An electron of one energy runs along a single-mode wire, crosses a conductor and meets a hard wall. How much comes back? Suppose a program delivers only the retarded Green's function $G(x,x)$, the wave found at $x$ when a steady point source sits at $x$. One setting is ours: the reading position $x$.

**Derivation.** Put the source in the uniform lead, where the wave number is $k$ and the velocity is $v=\hbar k/m$. It sends a wave of amplitude $A$ both ways. The equation $(E-H)G=\delta$ demands a slope jump of $2m/\hbar^2$ at the source, so

$$2ikA=\frac{2m}{\hbar^2}\quad\Rightarrow\quad A=-\frac{i}{\hbar v}.$$

The left-going wave never returns, because the lead is endless. The right-going wave comes back multiplied by a reflection amplitude $s$, referred to the point $x$. Hence $G(x,x)=A(1+s)$, or

$$s=-1+i\hbar v\,G(x,x).$$

The $-1$ removes the direct wave. Moving $x$ by $d$ within the lead changes the round trip by $2d$, which turns the phase of $s$ by $2kd$ and leaves $|s|$ alone. The wall returns everything, so $|s|=1$.

Therefore $|G|=|1+s|/(\hbar v)$ must swing between 0 and $2/(\hbar v)$, with zeros $\pi/k$ apart.

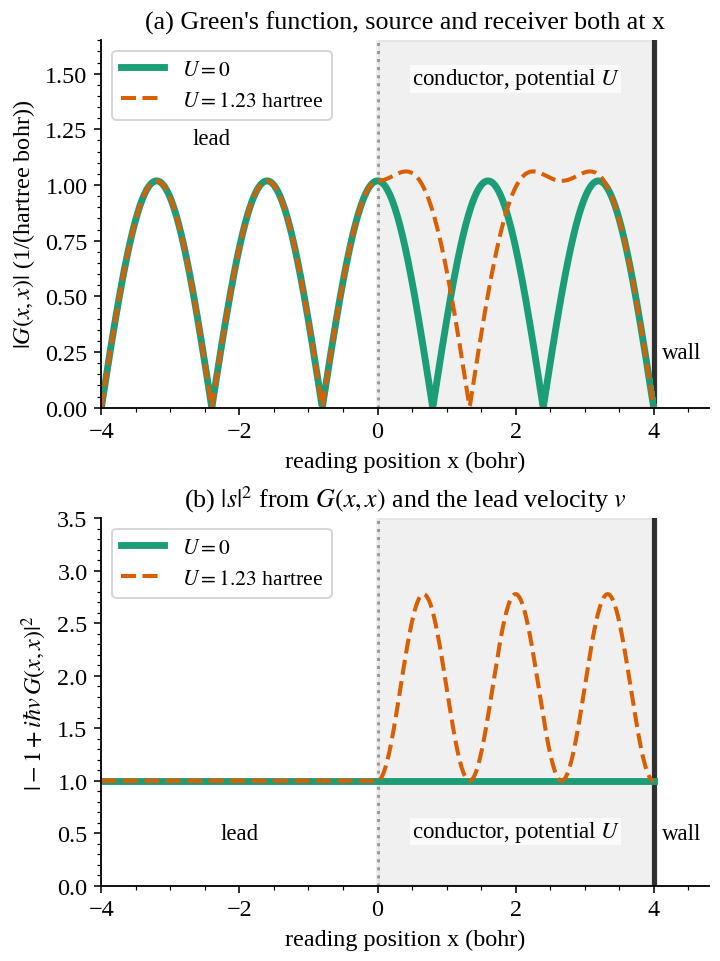

**Test in the lead.** Left of the dotted line in (a), neighbouring zeros lie about 1.6 bohr apart, so $k\approx1.96$ per bohr. In atomic units $v$ has the same number, and the arches should reach $2/1.96\approx1.02$. Compare their tops with the axis: spacing and height give the same velocity. In (b), all those swings collapse onto one level line.

**Test in the conductor.** With $U=0$ the conductor is just more lead, and the teal line stays level up to the wall. With the potential on, the orange curve leaves it at the dotted line. Read its crests in (b): taken as reflection probabilities, they would have the wall return more electrons than arrive. The source now stands in a region with another wave number, and its left-going wave is partly reflected at the conductor's edge. Both steps of the proof have lost their footing.

Could we repair this by inserting the local velocity? The orange zeros in (a) at about 1.3 and 4 bohr give an inside wave number of $\pi/2.7\approx1.16$, about 0.6 of the lead value. At the dotted line $|G|$ is at its lead maximum, so $i\hbar vG=2$ there. Just inside, the local velocity would give $|-1+0.6\cdot2|^2=0.04$, almost no reflection from a perfect wall.

**Using the setting.** The orange curve in (b) also touches 1 at isolated points inside the conductor, so one reading with $|s|^2=1$ certifies nothing. Shift the reading point a little: in the lead, the value stays put.